# Where do the linear terms go in the DFTB expansion of the Kohn–Sham energy?

I am trying to derive the starting point of density-functional tight binding (DFTB). I put $n=n_0+\delta n$ into the Kohn–Sham energy and expect terms of zeroth, first and second order in $\delta n$. The formula I am supposed to reach has a band term, a "repulsive" term $E_{\rm rep}$ and a quadratic term. There is no first-order term in sight, and the Hartree energy enters $E_{\rm rep}$ with a minus sign. How does this come about?

Also, if I skip the self-consistent-charge (SCC) step, is my error just the quadratic term that I dropped? Numbers for a polar crystal like GaAs would help.

## Answer

The first-order terms are absorbed into the band term, and the minus sign corrects a double counting that this absorption introduces. The error of the non-SCC energy is of second order in $\delta n$, but it has two parts: the quadratic term you dropped, and a change of the band term caused by the change of the orbitals.

### 1. Premises and notation

I use Hartree atomic units and count electron densities as positive. For functions $a,b$ and a kernel $K$, write

$$
(a|b)=\int a(\mathbf r)\,b(\mathbf r)\,d^3r,\qquad
(a|K|b)=\iint a(\mathbf r)\,K(\mathbf r,\mathbf r')\,b(\mathbf r')\,d^3r\,d^3r' .
$$

The Coulomb kernel is $v_C=1/|\mathbf r-\mathbf r'|$. The premises are these.

1. The nuclei, or ion cores, are fixed. They produce a local potential $v_{\rm ext}$ and repel each other with the energy $E_{nn}$.
2. There are $N$ electrons without spin polarisation. They occupy orthonormal orbitals $\psi_i$ with fixed occupations $f_i$, so that $n=\sum_i f_i|\psi_i|^2$ and $\sum_i f_i=N$.
3. The reference density $n_0$ is the sum of the densities of the neutral atoms. It does not depend on the $\psi_i$ and it integrates to $N$, so $\delta n=n-n_0$ integrates to zero.
4. The exchange-correlation energy $E_{xc}$ is a functional of the density that is three times continuously differentiable along the path $n_0+t\,\delta n$, $0\le t\le1$.

For a crystal, all energies are per unit cell, and the zero-wave-vector parts of the Coulomb terms, whose divergences cancel in a neutral cell, are left out.

The Kohn–Sham energy of a set of orbitals is

$$
E=\sum_i f_i\langle\psi_i|-\tfrac12\nabla^2+v_{\rm ext}|\psi_i\rangle+E_H[n]+E_{xc}[n]+E_{nn},
\qquad E_H[n]=\tfrac12(n|v_C|n). \tag{1}
$$

The first sum is left as it is. The two terms to be expanded are $E_H$ and $E_{xc}$.

### 2. Expanding the Hartree and exchange-correlation energies

The Hartree energy is a quadratic form with a symmetric kernel. Its two cross terms are therefore equal, and its expansion ends at second order:

$$
E_H[n_0+\delta n]=E_H[n_0]+(v_H^0|\delta n)+\tfrac12(\delta n|v_C|\delta n),
\qquad v_H^0(\mathbf r)=\int\frac{n_0(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r' . \tag{2}
$$

For exchange and correlation, define the ordinary function $F(t)=E_{xc}[n_0+t\,\delta n]$. By premise 4, Taylor's theorem with integral remainder applies:

$$
F(1)=F(0)+F'(0)+\tfrac12F''(0)+R_3,\qquad
R_3=\tfrac12\int_0^1(1-t)^2F'''(t)\,dt . \tag{3}
$$

By the chain rule, $F'(0)=(v_{xc}^0|\delta n)$ and $F''(0)=(\delta n|f_{xc}|\delta n)$, where

$$
v_{xc}^0(\mathbf r)=\left.\frac{\delta E_{xc}}{\delta n(\mathbf r)}\right|_{n_0},\qquad
f_{xc}(\mathbf r,\mathbf r')=\left.\frac{\delta^2E_{xc}}{\delta n(\mathbf r)\,\delta n(\mathbf r')}\right|_{n_0}.
$$

Hence

$$
E_{xc}[n_0+\delta n]=E_{xc}[n_0]+(v_{xc}^0|\delta n)+\tfrac12(\delta n|f_{xc}|\delta n)+R_3 . \tag{4}
$$

If $\delta n$ is replaced by $s\,\delta n$ with $0\le s\le1$, the remainder becomes $\tfrac12\int_0^s(s-t)^2F'''(t)\,dt$, whose magnitude is at most $s^3\max|F'''|/6$. This is the meaning of $R_3=O(\delta n^3)$.

### 3. Collecting the terms

Abbreviate $v^0=v_H^0+v_{xc}^0$ and $K=v_C+f_{xc}$. Inserting (2) and (4) into (1) gives

$$
\begin{aligned}
E={}&\sum_i f_i\langle\psi_i|-\tfrac12\nabla^2+v_{\rm ext}|\psi_i\rangle+E_H[n_0]+E_{xc}[n_0]+E_{nn}\\
&+(v^0|\delta n)+\tfrac12(\delta n|K|\delta n)+R_3 .
\end{aligned} \tag{5}
$$

The first-order term you expected is there: it is $(v^0|\delta n)$. Now introduce the Kohn–Sham Hamiltonian of the reference density and define the band term with it:

$$
H[n_0]=-\tfrac12\nabla^2+v_{\rm ext}+v^0,\qquad
E_{\rm band}=\sum_i f_i\langle\psi_i|H[n_0]|\psi_i\rangle .
$$

The potential $v^0$ is multiplicative, so premise 2 gives $\sum_i f_i\langle\psi_i|v^0|\psi_i\rangle=(v^0|n)$. With $n=n_0+\delta n$ it follows that

$$
\sum_i f_i\langle\psi_i|-\tfrac12\nabla^2+v_{\rm ext}|\psi_i\rangle
=E_{\rm band}-(v^0|n_0)-(v^0|\delta n). \tag{6}
$$

When (6) is put into (5), the term $-(v^0|\delta n)$ cancels $+(v^0|\delta n)$. The constant that remains is, by the definition of $E_H$,

$$
(v^0|n_0)=2E_H[n_0]+(v_{xc}^0|n_0).
$$

Subtracting it turns $+E_H[n_0]$ into $-E_H[n_0]$. The result is

$$
\boxed{\,E=\sum_i f_i\langle\psi_i|H[n_0]|\psi_i\rangle+E_{\rm rep}[n_0]+E_2[\delta n]+R_3\,} \tag{7}
$$

with

$$
E_{\rm rep}[n_0]=E_{xc}[n_0]-\int v_{xc}^0\,n_0\,d^3r-E_H[n_0]+E_{nn}, \tag{8}
$$

$$
E_2[\delta n]=\frac12\iint\left(\frac1{|\mathbf r-\mathbf r'|}+f_{xc}(\mathbf r,\mathbf r')\right)\delta n(\mathbf r)\,\delta n(\mathbf r')\,d^3r\,d^3r' . \tag{9}
$$

Three consequences can be read off.

- The band term counts the Hartree energy of the reference density twice, and $-E_H[n_0]$ removes one copy. Likewise, it contains $(v_{xc}^0|n_0)$, which (8) replaces by $E_{xc}[n_0]$.
- $E_{\rm rep}$ depends on the nuclear positions but not on the orbitals. It is a constant when the orbitals are varied.
- No eigenvalue equation was used. Equation (7) holds for any orbitals that satisfy the premises, and the $\psi_i$ in the band term are the orbitals that produce $n$. They need not be eigenfunctions of $H[n_0]$.

### 4. A bound on the remainder for local exchange

The remainder comes entirely from $E_{xc}$, because (2) has none. To bound it, take the local exchange functional

$$
E_{xc}=\int e(n)\,d^3r,\qquad e(n)=-C\,n^{4/3},\qquad C=\tfrac34\left(\tfrac3\pi\right)^{1/3}.
$$

Its derivatives are

$$
e'=-\tfrac43C\,n^{1/3},\qquad e''=-\tfrac49C\,n^{-2/3},\qquad e'''=\tfrac8{27}C\,n^{-5/3}.
$$

The kernel is $f_{xc}=e''(n_0)\,\delta(\mathbf r-\mathbf r')$, and the exchange part of (9) is

$$
E_{2,x}=-\tfrac29C\int n_0^{-2/3}\,\delta n^2\,d^3r .
$$

Suppose that $|\delta n|\le\eta\,n_0$ at every point, with $\eta<1$. Along the path the density is then at least $(1-\eta)n_0$, so

$$
|F'''(t)|=\left|\int e'''(n_0+t\,\delta n)\,\delta n^3\,d^3r\right|
\le\tfrac8{27}C\,\frac{\eta}{(1-\eta)^{5/3}}\int n_0^{-2/3}\,\delta n^2\,d^3r .
$$

The weight in (3) integrates to $\tfrac12\int_0^1(1-t)^2dt=\tfrac16$. Therefore

$$
|R_3|\le\frac29\,\frac{\eta}{(1-\eta)^{5/3}}\,|E_{2,x}| . \tag{10}
$$

For this functional, the local relative change of the density controls the expansion.

### 5. What the non-SCC energy leaves out

Add the premise of a closed shell: $N/2$ orbitals have $f_i=2$, and a gap separates the lowest $N/2$ eigenvalues of $H[n_0]$ from the rest. Assume also that the minimum of $E$ over orthonormal orbitals exists.

The non-SCC energy is defined by deleting $E_2$ and $R_3$ from (7) and minimising what is left. By the Rayleigh–Ritz principle, the minimum of $E_{\rm band}$ is reached by the lowest eigenfunctions of the reference Hamiltonian, $H[n_0]\phi_i=\varepsilon_i\phi_i$. Thus

$$
E_{\rm non}=E_{{\rm band},1}+E_{\rm rep},\qquad E_{{\rm band},1}=\sum_i f_i\,\varepsilon_i .
$$

Two densities must now be distinguished. The orbitals $\phi_i$ of this single diagonalisation give $n_1=n_0+\delta n_1$. The orbitals that minimise the full energy give $n_*=n_0+\delta n_*$, the band term $E_{{\rm band},*}$ and the energy $E_*$.

**Two bounds.** Put $Q=E_2+R_3$. Subtracting $E_{\rm non}$ from (7) gives

$$
E_*-E_{\rm non}=\left(E_{{\rm band},*}-E_{{\rm band},1}\right)+Q[\delta n_*]. \tag{11}
$$

The bracket is not negative, since the $\phi_i$ minimise the band term. On the other hand, the $\phi_i$ are admissible trial orbitals for the full energy, so $E_*\le E_{\rm non}+Q[\delta n_1]$. Together,

$$
Q[\delta n_*]\le E_*-E_{\rm non}\le Q[\delta n_1]. \tag{12}
$$

Both bounds begin at second order in a density change. The argument also holds for the truncated choice $Q=E_2$, provided that the truncated energy has a minimum over the admitted orbitals, as it does in the model of section 7.

**The leading term.** The minimising orbitals obey the Kohn–Sham equations with the Hamiltonian $H[n_0]+w$, where

$$
w=v_H[n_*]+v_{xc}[n_*]-v^0=K\,\delta n_*+O(\delta n_*^2).
$$

Assume that they are its lowest $N/2$ eigenfunctions, and that $w$ is small enough against the gap for perturbation theory to apply. The sum of the occupied eigenvalues and the density are then

$$
\Sigma=E_{{\rm band},1}+(w|n_1)+\tfrac12(w|\chi|w)+O(w^3),\qquad
n_*=n_1+\chi w+O(w^2).
$$

Here $\chi$ is the static density response of $H[n_0]$, the symmetric kernel defined by

$$
(w|\chi|w)=4\sum_{i\ \rm occupied}\ \sum_{j\ \rm empty}\frac{|\langle\phi_j|w|\phi_i\rangle|^2}{\varepsilon_i-\varepsilon_j}\le0 .
$$

The band term is the expectation value of $H[n_0]$ without $w$, so $E_{{\rm band},*}=\Sigma-(w|n_*)$. The terms $(w|n_1)$ cancel, which leaves

$$
E_{{\rm band},*}-E_{{\rm band},1}=-\tfrac12(w|\chi|w)+O(w^3).
$$

To leading order $w=K\,\delta n_*$ and $\chi w=\delta n_*-\delta n_1$. The change of the band term is therefore $\tfrac12(\delta n_*|K|\delta n_1-\delta n_*)$. Adding $\tfrac12(\delta n_*|K|\delta n_*)$, as (11) requires, gives

$$
\boxed{\,E_*-E_{\rm non}=\tfrac12(\delta n_*|K|\delta n_1)+O(\delta n_*^3)\,} \tag{13}
$$

Since $\delta n_1=(1-\chi K)\,\delta n_*$ to first order, the leading term is a quadratic form in $\delta n_*$. The non-SCC energy thus has no first-order error. Its second-order error differs from $E_2[\delta n_*]$ by the change of the band term.

### 6. From the density to atomic charges

To obtain the SCC equations, keep $E_2$, drop $R_3$ and make the following assumptions.

First, the orbitals are expanded in real atom-centred functions, $\psi_i=\sum_\mu c_{\mu i}\varphi_\mu$, with real coefficients, overlap matrix $S_{\mu\nu}$ and matrix elements $H^0_{\mu\nu}$ of $H[n_0]$. The Mulliken population of atom $A$ is

$$
q_A=\sum_i f_i\sum_{\mu\in A}\sum_\nu c_{\mu i}S_{\mu\nu}c_{\nu i},
$$

and $\Delta q_A$ is its excess over the population of the neutral atom.

Second, $\delta n$ in (9) is replaced by $\sum_A\Delta q_A\,g_A(\mathbf r)$, where each $g_A$ is a fixed spherical cloud on atom $A$ with unit integral. Then

$$
E_2=\tfrac12\sum_{A,B}\gamma_{AB}\,\Delta q_A\,\Delta q_B,\qquad \gamma_{AB}=(g_A|K|g_B). \tag{14}
$$

Put $u_A=\partial E_2/\partial q_A=\sum_B\gamma_{AB}\Delta q_B$. For $\mu$ on atom $A$, and with $B$ denoting the atom that carries $\nu$, the chain rule gives

$$
\frac{\partial(E_{\rm band}+E_2)}{\partial c_{\mu i}}
=2f_i\sum_\nu\left[H^0_{\mu\nu}+\tfrac12S_{\mu\nu}(u_A+u_B)\right]c_{\nu i}.
$$

With Lagrange multipliers for orthonormality, the stationary orbitals solve the generalised eigenvalue problem of $S$ and

$$
H_{\mu\nu}=H^0_{\mu\nu}+\tfrac12S_{\mu\nu}(u_A+u_B). \tag{15}
$$

The $u_A$ depend on the coefficients through the populations, which is why this problem has to be solved self-consistently.

### 7. Numerical illustration: a bond-orbital model of GaAs

All four parameters below are assumed, so the results belong to the model and are not properties of the real crystal.

**Band term.** Take a zinc-blende lattice with an assumed cubic lattice constant $a$ = 5.6 Å. The primitive cell has the volume $\Omega=a^3/4$ and holds one Ga and one As atom, with 3 and 5 valence electrons when neutral. Each atom carries four hybrid orbitals. All hybrids are taken as orthonormal, and each couples to the one facing it along its bond and to no other.

The cell then has four bonds, taken as equivalent, with two electrons each. In the basis (Ga, As), each bond has

$$
H^0=\begin{pmatrix}V_3&-V_2\\-V_2&-V_3\end{pmatrix},
$$

with assumed values $V_2$ = 2.5 eV and $V_3$ = 1.2 eV. Write the occupied orbital as

$$
\psi=\sqrt{\tfrac{1-p}2}\;|{\rm Ga}\rangle+\sqrt{\tfrac{1+p}2}\;|{\rm As}\rangle ,
$$

where $p$ is the bond polarity. The As atom holds $4(1+p)$ electrons and the Ga atom $4(1-p)$. The charge transfer and the band term per cell are therefore

$$
q\equiv\Delta q_{\rm As}=-\Delta q_{\rm Ga}=4p-1,\qquad
E_{\rm band}=-8\left(V_3\,p+V_2\sqrt{1-p^2}\right). \tag{16}
$$

**Quadratic term.** Give both atoms the Gaussian cloud $g=(2\pi\sigma^2)^{-3/2}e^{-r^2/2\sigma^2}$, with an assumed width $\sigma$ = 0.7 Å. Use the local exchange of section 4, and in it replace $n_0$ by the mean valence density $\bar n=8/\Omega$.

With Ga at the origin and As at $\boldsymbol\tau=\tfrac a4(1,1,1)$, the Fourier coefficients of $\delta n$ at the reciprocal lattice vectors $\mathbf G$ are

$$
\delta n_{\mathbf G}=\frac q\Omega\,e^{-\sigma^2G^2/2}\left(e^{-i\mathbf G\cdot\boldsymbol\tau}-1\right).
$$

The kernel in Fourier space is $4\pi/G^2+e''(\bar n)$. By Parseval's theorem, $E_2=\tfrac12\Gamma q^2$ per cell, with

$$
\Gamma=\frac1\Omega\sum_{\mathbf G\ne0}\left(\frac{4\pi}{G^2}+e''(\bar n)\right)e^{-\sigma^2G^2}\left|e^{-i\mathbf G\cdot\boldsymbol\tau}-1\right|^2 . \tag{17}
$$

Here $\mathbf G=\tfrac{2\pi}a(h,k,l)$, with indices that are all odd or all even. The last factor in (17) equals 2 for odd indices. For even indices it equals 0 if $h+k+l$ is a multiple of 4, and 4 otherwise.

Summing the shells with $h^2+k^2+l^2\le36$ gives a Coulomb part of 4.43 eV and an exchange part of −1.55 eV. Their sum is $\Gamma$ = 2.88 eV.

**The two solutions.** Minimising the band term alone gives

$$
p_1=\frac{V_3}{\sqrt{V_2^2+V_3^2}},\qquad E_{{\rm band},1}=-8\sqrt{V_2^2+V_3^2},
$$

and a transfer of $q_1=4p_1-1$ = 0.731 electrons. Setting the derivative of $E_{\rm band}+\tfrac12\Gamma q^2$ with respect to $p$ to zero gives the SCC condition

$$
\frac{V_2\,p}{\sqrt{1-p^2}}=V_3-\tfrac12\Gamma\,(4p-1). \tag{18}
$$

This is the condition for the lowest eigenvector of (15): the transferred charge reduces the separation $2V_3$ of the two hybrid levels by $u_{\rm As}-u_{\rm Ga}=\Gamma q$. The left side of (18) rises from $-\infty$ to $+\infty$ on $-1<p<1$, and the right side falls because $\Gamma>0$, so there is one root, at which the energy has its minimum. The root is $p_*$ = 0.314, which corresponds to $q_*$ = 0.258 electrons.

**Energies.** The constant $E_{\rm rep}$ is the same in both solutions and drops out of their difference. For the truncated functional, $Q=E_2$, the energies per cell are:

| Quantity | Expression | Value (eV) |
|---|---|---|
| Dropped quadratic term, lower bound in (12) | $\tfrac12\Gamma q_*^2$ | 0.0959 |
| Change of the band term | $E_{{\rm band},*}-E_{{\rm band},1}$ | 0.180 |
| Non-SCC error, the sum of these two by (11) | $E_*-E_{\rm non}$ | 0.276 |
| Leading term (13) | $\tfrac12\Gamma q_*q_1$ | 0.272 |
| Upper bound in (12) | $\tfrac12\Gamma q_1^2$ | 0.770 |

The error lies between the two bounds, and the second-order formula (13) falls 1.6 % below it. The change of the band term is larger than the dropped quadratic term, which makes up 35 % of the error.

Does the dropped quadratic term also fall short of the error at other bond polarities? The figure shows the error, its leading term (13) and the two bounds (12) as functions of $V_3$, with $V_2$ = 2.5 eV and $\Gamma$ = 2.88 eV held fixed. All four vanish quadratically at $V_3=V_2/\sqrt{15}$ = 0.645 eV, where no charge is transferred, and on both sides (13) follows the error closely, while the dropped term supplies only about a third of it.

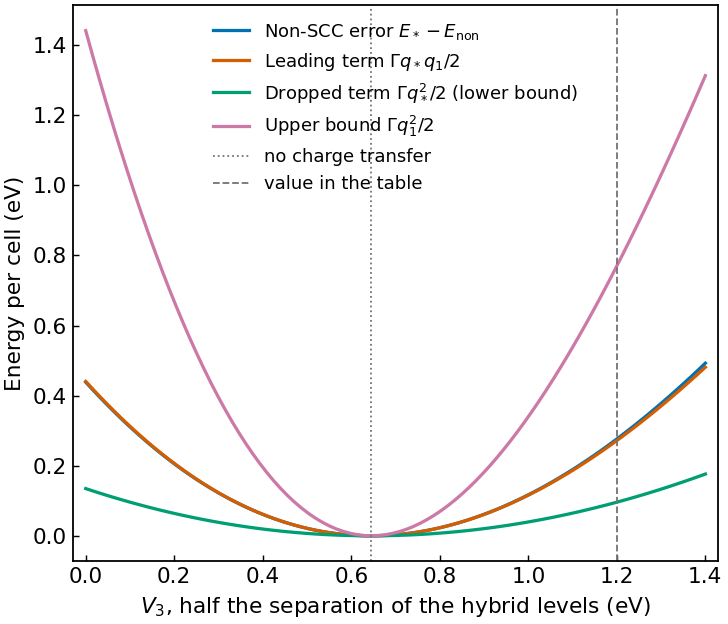

**Remainder.** The triangle inequality gives $|\delta n(\mathbf r)|\le\sum_{\mathbf G}|\delta n_{\mathbf G}|$. At the self-consistent transfer we may therefore use $\eta=\sum_{\mathbf G}|\delta n_{\mathbf G}|/\bar n$ = 0.31 in (10). The exchange part of the quadratic term has the magnitude $|E_{2,x}|$ = 51.5 meV, so the bound on $|R_3|$ is 6.7 meV per cell. At the self-consistent density of this model, the remainder in (7) is thus less than a tenth of the quadratic term.